\section{Inverse-square-root scaling of the edge-to-centre density ratio}

In the model below, with ion mobility inversely proportional to drift speed, the edge-to-centre density ratio of a slab plasma much longer than the ion mean free path falls as the inverse square root of the plasma length. Let $l$ be the distance between the two sheath edges, $\lambda_i$ the ion mean free path, $n_0$ the midplane density and $n_s$ the density at a sheath edge. The result is
\begin{equation}
\frac{n_s}{n_0}\simeq\left(\frac{8}{3\sqrt3}\,\frac{\lambda_i}{l}\right)^{1/2}
\simeq 1.24\left(\frac{\lambda_i}{l}\right)^{1/2},
\qquad l\gg\lambda_i ,
\label{eq:result}
\end{equation}
where the first sign $\simeq$ means that the ratio of the two sides tends to 1 as $l/\lambda_i\to\infty$.

\subsection{Model and scales}

The plasma is quasineutral, with electrons and one species of singly charged positive ion, both of density $n(x)$. The midplane is $x=0$ and the sheath edges are $x=\pm l/2$. By symmetry it suffices to treat $0\le x\le l/2$, where the ion drift speed $u$ is non-negative and $u(0)=0$. A prime denotes $d/dx$. Four premises fix the profile.

\begin{enumerate}
\item Ionization occurs at a uniform frequency $\nu>0$ per electron, and volume recombination is absent. Continuity then reads $(nu)'=\nu n$.
\item The electrons are in Boltzmann equilibrium at uniform temperature $T_e$, so the field is $E=-(k_BT_e/e)\,n'/n$.
\item The ions follow $u=\mu_iE$ with $\mu_i=2e\lambda_i/(\pi m_iu)$ and constant $\lambda_i$. Ion pressure and ion inertia are omitted from this force balance.
\item The profile is cut where $u$ equals the Bohm speed $u_B=(k_BT_e/m_i)^{1/2}$.
\end{enumerate}

Inserting the field and the mobility into $u=\mu_iE$ gives
\begin{equation}
u^2=-a\,\frac{n'}{n},\qquad a=\frac{2\lambda_i}{\pi}\,u_B^2 .
\label{eq:drift}
\end{equation}
The constants $a$ and $\nu$ define a speed $(a\nu)^{1/3}$ and a length $X=(a/\nu^2)^{1/3}$. Measure the speed in units of $u_B$ by
\begin{equation}
\varepsilon=\frac{(a\nu)^{1/3}}{u_B}.
\end{equation}
Then $\nu=\varepsilon^3u_B^3/a$, and therefore
\begin{equation}
X=\frac{a}{\varepsilon^2u_B^2}=\frac{2\lambda_i}{\pi\varepsilon^2}.
\label{eq:X}
\end{equation}
For a given $l$ the frequency $\nu$, and with it $\varepsilon$, is an unknown fixed by the edge condition. Write $h=n_s/n_0$.

\subsection{First derivation: an equation for the speed alone}

Divide the continuity equation by $n$ to get $u'+u\,n'/n=\nu$, and eliminate $n'/n$ with \eqref{eq:drift}:
\begin{equation}
u'=\nu+\frac{u^3}{a}.
\label{eq:velocity}
\end{equation}
The density has dropped out. Since $u'>0$, the speed can replace $x$ as the independent variable. With $w=u/(a\nu)^{1/3}$, the edge lies at $w=1/\varepsilon$, and integration from midplane to edge gives
\begin{equation}
\frac l2=\int_0^{u_B}\frac{du}{\nu+u^3/a}
=X\,F(1/\varepsilon),\qquad
F(W)=\int_0^W\frac{dw}{1+w^3}.
\label{eq:length}
\end{equation}
Partial fractions,
\begin{equation}
\frac1{1+w^3}=\frac13\left[\frac1{1+w}+\frac{2-w}{w^2-w+1}\right],
\end{equation}
yield
\begin{equation}
F(W)=\frac13\ln(1+W)-\frac16\ln(W^2-W+1)
+\frac1{\sqrt3}\left[\arctan\frac{2W-1}{\sqrt3}+\frac\pi6\right].
\end{equation}
As $W\to\infty$ the logarithms cancel and the bracket tends to $\pi/2+\pi/6$. Hence
\begin{equation}
F(\infty)=\frac{2\pi}{3\sqrt3}.
\label{eq:Finf}
\end{equation}

The density follows from \eqref{eq:drift} and \eqref{eq:velocity}:
\begin{equation}
\frac{d\ln n}{dw}=-\frac{w^2}{1+w^3}
\quad\Longrightarrow\quad
\frac n{n_0}=(1+w^3)^{-1/3}.
\end{equation}
At the edge this becomes
\begin{equation}
h=\frac{\varepsilon}{(1+\varepsilon^3)^{1/3}} .
\label{eq:hA}
\end{equation}
Substitution of \eqref{eq:X} into \eqref{eq:length} gives the relation that determines $\varepsilon$,
\begin{equation}
\frac l{\lambda_i}=\frac4{\pi\varepsilon^2}\,F(1/\varepsilon).
\label{eq:eigen}
\end{equation}
Its right side decreases strictly from infinity to zero as $\varepsilon$ runs from zero to infinity. Each $l/\lambda_i$ thus belongs to one $\varepsilon$, and $l/\lambda_i\to\infty$ means $\varepsilon\to0$. In that limit \eqref{eq:Finf} and \eqref{eq:eigen} give $\varepsilon^2l/\lambda_i\to8/(3\sqrt3)$, while \eqref{eq:hA} gives $h/\varepsilon\to1$. Together they give \eqref{eq:result}.

The passage to the limit $l/\lambda_i\to\infty$ in \eqref{eq:eigen} and \eqref{eq:hA} is illustrated by plotting $n_s/n_0$ against $l/\lambda_i$ on logarithmic axes, both for the cut profile and for the limiting formula \eqref{eq:result}. The two curves merge as the plasma becomes long compared with the mean free path. Towards $l=\lambda_i$ they separate, and the limiting formula rises above 1 while the ratio of the cut profile stays below 1.

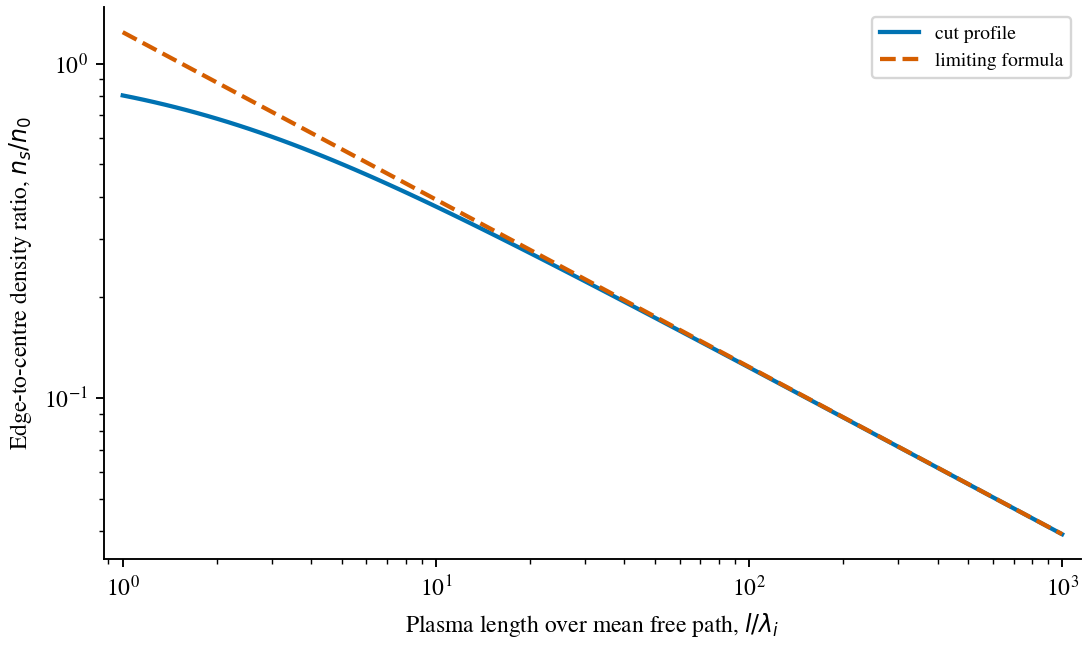

\subsection{Second derivation: an area in the density--flux plane}

This route finds the length without integrating along the profile. Use the scaled position, squared density and flux
\begin{equation}
\xi=\frac xX,\qquad q=\left(\frac n{n_0}\right)^2,\qquad
g=\frac{nu}{n_0(a\nu)^{1/3}} .
\end{equation}
Continuity and \eqref{eq:drift}, the latter multiplied by $n^2$, become
\begin{equation}
\frac{dg}{d\xi}=\sqrt q,\qquad \frac{dq}{d\xi}=-2g^2 .
\label{eq:ham}
\end{equation}
These are Hamilton's equations $dg/d\xi=\partial H/\partial q$ and $dq/d\xi=-\partial H/\partial g$ for
\begin{equation}
H=\frac23\left(q^{3/2}+g^3\right),
\end{equation}
so $H$ is constant along the profile. The midplane is the point $(q,g)=(1,0)$. The edge is $(h^2,h/\varepsilon)$, because $g/\sqrt q=u/(a\nu)^{1/3}$. Equating $H$ at the two points gives
\begin{equation}
h^3\left(1+\varepsilon^{-3}\right)=1 .
\label{eq:hB}
\end{equation}

Now consider all trajectories of \eqref{eq:ham} that start on the axis $g=0$ at $\xi=0$, labelled by their value of $H$. Two properties are needed.

\emph{Equal lengths.} If $(q,g)$ solves \eqref{eq:ham}, so does $(s^2q,sg)$ for every $s>0$, and $H$ is multiplied by $s^3$. The edge curve $g=\sqrt q/\varepsilon$ is mapped onto itself. Every trajectory therefore reaches that curve after the same interval $\Xi=l/(2X)$.

\emph{Equal areas.} Treat $q$ and $g$ as functions of the label $H$ and of $\xi$. By \eqref{eq:ham},
\begin{equation}
\frac{\partial q}{\partial H}\frac{\partial g}{\partial\xi}
-\frac{\partial q}{\partial\xi}\frac{\partial g}{\partial H}
=\frac{\partial q}{\partial H}\frac{\partial H}{\partial q}
+\frac{\partial g}{\partial H}\frac{\partial H}{\partial g}=1 ,
\end{equation}
so that $dq\,dg=dH\,d\xi$.

The trajectories cover the region between the axis and the edge curve once. Weighting its area by $e^{-H}$ gives
\begin{equation}
\iint_{0<g<\sqrt q/\varepsilon}e^{-H}\,dq\,dg
=\int_0^\infty e^{-H}dH\int_0^{\Xi}d\xi=\Xi .
\label{eq:area}
\end{equation}
Over the whole quadrant $q,g>0$ the same integrand factorizes:
\begin{align}
\int_0^\infty e^{-2q^{3/2}/3}dq\int_0^\infty e^{-2g^3/3}dg
&=\left(\tfrac32\right)^{2/3}\Gamma\!\left(\tfrac53\right)
\left(\tfrac32\right)^{1/3}\Gamma\!\left(\tfrac43\right)\notag\\
&=\tfrac13\,\Gamma\!\left(\tfrac13\right)\Gamma\!\left(\tfrac23\right)
=\frac{2\pi}{3\sqrt3},
\end{align}
where the last step is Euler's reflection formula. The part of the quadrant beyond the edge curve has $q<\varepsilon^2g^2$. Since $e^{-2q^{3/2}/3}<1$ there, its contribution $\rho$ obeys
\begin{equation}
0<\rho<\varepsilon^2\int_0^\infty g^2e^{-2g^3/3}\,dg=\frac{\varepsilon^2}2 .
\end{equation}
With $\Xi=2\pi/(3\sqrt3)-\rho$, $l=2X\Xi$ and \eqref{eq:X}, the length is enclosed by
\begin{equation}
\frac8{3\sqrt3\,\varepsilon^2}-\frac2\pi<\frac l{\lambda_i}<\frac8{3\sqrt3\,\varepsilon^2}.
\label{eq:bounds}
\end{equation}
Solving for $\varepsilon^2$ gives
\begin{equation}
\frac8{3\sqrt3}\,\frac1{l/\lambda_i+2/\pi}<\varepsilon^2<\frac8{3\sqrt3}\,\frac{\lambda_i}l .
\end{equation}
As $l/\lambda_i\to\infty$, the ratio of the two bounds tends to 1 and $\varepsilon\to0$. Equation \eqref{eq:hB} then gives $h/\varepsilon\to1$, and \eqref{eq:result} follows. Because \eqref{eq:hB} also implies $h<\varepsilon$, the limiting formula lies above the ratio of the cut profile at every finite $l/\lambda_i$.

\subsection{A nitrogen model discharge}

Take nitrogen at 25 mTorr in a gap of 8 cm. The model assumes a gas temperature of 300 K, a constant ion--neutral cross section $\sigma_i$ of 1 nm$^2$ and sheaths of zero thickness, so that $l$ equals the gap. With the ideal-gas density $p/(k_BT_g)$, where $p$ is the pressure and $T_g$ the gas temperature,
\begin{equation}
\lambda_i=\frac{k_BT_g}{p\,\sigma_i},\qquad
\frac{n_s}{n_0}\simeq\left(\frac{8k_BT_g}{3\sqrt3\,\sigma_i\,p\,l}\right)^{1/2}.
\end{equation}
The mean free path is 1.24 mm and $l/\lambda_i$ is 64.4. The limiting formula gives $n_s/n_0$ = 0.1546. Solving \eqref{eq:eigen} for $\varepsilon$ and inserting it into \eqref{eq:hA} gives 0.1537 for the cut profile, so the limiting formula is 0.61 percent higher. These ratios belong to the model with its assumed cross section. At fixed $T_g$ and $\sigma_i$, quadrupling the product $pl$ halves the limiting value. Neither $T_e$ nor $m_i$ enters the ratio at a given $l/\lambda_i$.

\subsection{What each route assumes}

Both routes rest on the four premises of the model, and both take the limit $l/\lambda_i\to\infty$ at the end. Their agreement therefore checks the mathematics and leaves the premises untested.

The first route needs an ionization frequency that does not depend on $n$; otherwise \eqref{eq:velocity} would still contain the density. It also needs $u$ to increase monotonically, which \eqref{eq:velocity} guarantees. It does not need the particular power of $u$ in \eqref{eq:drift}: for a drift law $n'/n=-f(u)$ with $f\ge0$, the same steps give $u'=\nu+uf(u)$, which is again solved by one quadrature.

The second route uses the uniform ionization frequency and the constant mean free path through the structure of \eqref{eq:ham}. The quadratic drift law makes $H$ a sum of a density term and a flux term, which lets the quadrant integral factorize. The scaling symmetry makes all trajectories equally long, and an edge condition on $u$ alone preserves that symmetry. In return, the route supplies the two-sided bound \eqref{eq:bounds} without the explicit profile.